# How does the surface-area term of N₂ in water respond to bond length, probe size and atomic radius?

I model N₂ as two overlapping spheres, use a water probe of radius 0.14 nm, and write the non-electrostatic (cavity, dispersion, solvent-structure) part of the solvation free energy as $G_{\rm CDS}=\sum_k\sigma_kA_k$. Which way does it move, and by how much, if I (a) stretch the bond, (b) enlarge the probe, (c) enlarge one atom, or (d) add a third sphere in line? Can I predict this before calculating?

## Answer

### The area and its gradient

The solvent-accessible surface is traced by the probe's centre, so an atom of radius $r_k$ becomes a sphere of radius $R_k=r_k+r_p$, with $r_p$ the probe radius. $A_k$ is the part of that sphere lying outside the other spheres. Take the atomic surface tensions $\sigma_k$ as constants, independent of geometry and radii.

Put atom 1 at $z=0$ and atom 2 at $z=d$, with $|R_1-R_2|<d<R_1+R_2$. Subtracting the two sphere equations shows that they intersect in the plane

$$z=x_1=\frac{d^2+R_1^2-R_2^2}{2d}.$$

On a sphere of radius $R$, with $z=R\cos\theta$, a ring has area $2\pi R^2\sin\theta\,d\theta=2\pi R\,|dz|$. **A zone's area is therefore $2\pi R$ times its height.** Sphere 1 is exposed from $z=-R_1$ to $x_1$, so

$$A_1=2\pi R_1\left[R_1+\frac{d^2+R_1^2-R_2^2}{2d}\right],$$

and $A_2$ follows by exchanging the labels. Differentiating,

$$\frac{\partial G_{\rm CDS}}{\partial d}=\pi\sigma_1R_1\left[1-\frac{R_1^2-R_2^2}{d^2}\right]+\pi\sigma_2R_2\left[1+\frac{R_1^2-R_2^2}{d^2}\right].$$

The gradient with respect to the position of atom 2 is this derivative times the unit vector from 1 to 2. That for atom 1 is its negative.

For identical atoms the total area is a full sphere plus a band of height $d$:

$$A=4\pi R^2+2\pi Rd,\qquad G_{\rm CDS}=\sigma A.$$

Assume an atomic radius of 0.155 nm, a bond length of 0.11 nm and a tension of 3 kJ mol⁻¹ nm⁻². All numbers below belong to this model. It has $R$ = 0.295 nm, $A$ = 1.30 nm² and $G_{\rm CDS}$ = 3.89 kJ/mol. In (a) to (c), one length increases by $\delta$ = 0.01 nm.

### Predictions

**(a) Stretch the bond.** The band gets taller and the full sphere is unchanged, so the free energy rises:

$$\Delta G_{\rm CDS}=2\pi R\sigma\,\delta.$$

The surface term thus pulls the atoms together with a force $2\pi R\sigma/N_A$ = 9.23 × 10⁻¹² N per molecule, independent of $d$ while the spheres overlap. Against a harmonic bond of assumed stiffness $k$ = 2000 N/m, force balance gives a shortening of $2\pi R\sigma/(N_Ak)$ = 4.62 × 10⁻⁶ nm.

**(b) Enlarge the probe.** Both radii grow, which enlarges the sphere and the band. The free energy rises again:

$$\Delta G_{\rm CDS}=\sigma\left[(8\pi R+2\pi d)\,\delta+4\pi\delta^2\right].$$

To first order this is $4+d/R$ = 4.37 times the effect of the stretch.

**(c) Enlarge atom 1.** By symmetry each radius supplies half of the first-order change in (b), so the total area grows by $(4\pi R+\pi d)\delta$. The intersection plane also moves toward atom 2, by $(\partial x_1/\partial R_1)\delta=R\delta/d$. Atom 2 loses a zone of that height, and atom 1 gains the net increase plus what atom 2 loses. To first order,

$$\Delta A_2=-\frac{2\pi R^2}{d}\,\delta,\qquad \Delta A_1=\left(4\pi R+\pi d+\frac{2\pi R^2}{d}\right)\delta.$$

Here the transferred area, 0.0497 nm², exceeds the net gain of 0.0405 nm². With equal tensions the transfer cancels and the free energy rises.

With unequal positive tensions the sign can reverse. The first-order change $\sigma_1\Delta A_1+\sigma_2\Delta A_2$ is negative when

$$\frac{\sigma_2}{\sigma_1}>1+\frac{2d}{R}+\frac{d^2}{2R^2},$$

a threshold of 1.82 for this geometry. A variant (c′) with $\sigma_1=\sigma$ and an assumed ratio $\sigma_2/\sigma_1$ = 3 should therefore show a *fall* in free energy although the total area grows.

**(d) Add a sphere.** Take $n\ge2$ identical spheres on a straight line with spacing $d<2R$. Consider a point on one sphere at axial offset $z$ from its centre. Its squared distance from the centre $j$ places along is

$$R^2+jd\,(jd-2z).$$

The point is exposed if this is at least $R^2$ for every other sphere. The nearest neighbours, $j=\pm1$, set the tightest bounds, so an inner sphere keeps the zone $|z|\le d/2$, even when more distant spheres overlap it. Each end sphere keeps a zone of height $R+d/2$. Summing,

$$A^{(n)}=4\pi R^2+2\pi Rd\,(n-1).$$

Every added sphere raises $G_{\rm CDS}$ by the same $2\pi Rd\sigma$. If each sphere stands for a CH₂ group, with its own radius, spacing and tension, this straight-chain model gives a constant CH₂ increment.

### Calculation

The predicted column uses the expressions above, to first order in $\delta$ for (a) to (c′). The calculated columns are differences of the full area formulas after and before each change.

| Change | Predicted $\Delta G_{\rm CDS}$ (kJ/mol) | Calculated $\Delta A$ (nm²) | Calculated $\Delta G_{\rm CDS}$ (kJ/mol) |
|---|---|---|---|
| (a) longer bond | 0.0556 | 0.0185 | 0.0556 |
| (b) larger probe | 0.243 | 0.0823 | 0.247 |
| (c) larger atom 1 | 0.122 | 0.0429 | 0.129 |
| (c′) same, unequal tensions | −0.177 | 0.0429 | −0.175 |
| (d) third sphere | 0.612 | 0.204 | 0.612 |

All five signs are as predicted. In (a) and (d) the sizes coincide too, because the area is linear in $d$ and in $n$. In (b) the difference is the quadratic term $4\pi\sigma\delta^2$ = 0.00377 kJ/mol. Rows (c) and (c′) have the same change in total area but opposite changes in free energy, because in (c′) the growing atom covers surface with a higher tension than its own.

The signs and their order persist for larger changes: the probe raises $G_{\rm CDS}$ most, the bond least, and only (c′) lowers it. The curves give $\Delta G_{\rm CDS}$ against $\delta$ from the full area formulas, starting from $R$ = 0.295 nm and $d$ = 0.11 nm, with $\sigma$ = 3 kJ mol⁻¹ nm⁻² and, in (c′), $\sigma_2/\sigma_1$ = 3. The first-order predictions for (c) and (c′) lie close to the full results at the tabulated $\delta$ = 0.01 nm and fall increasingly below them as $\delta$ grows.

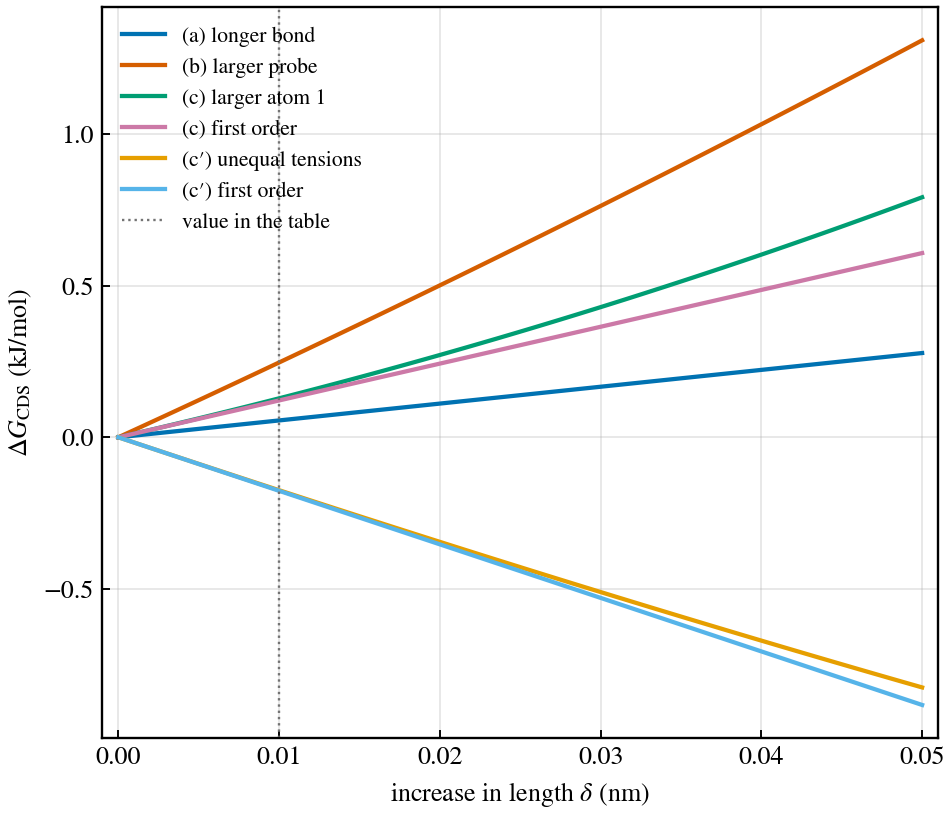

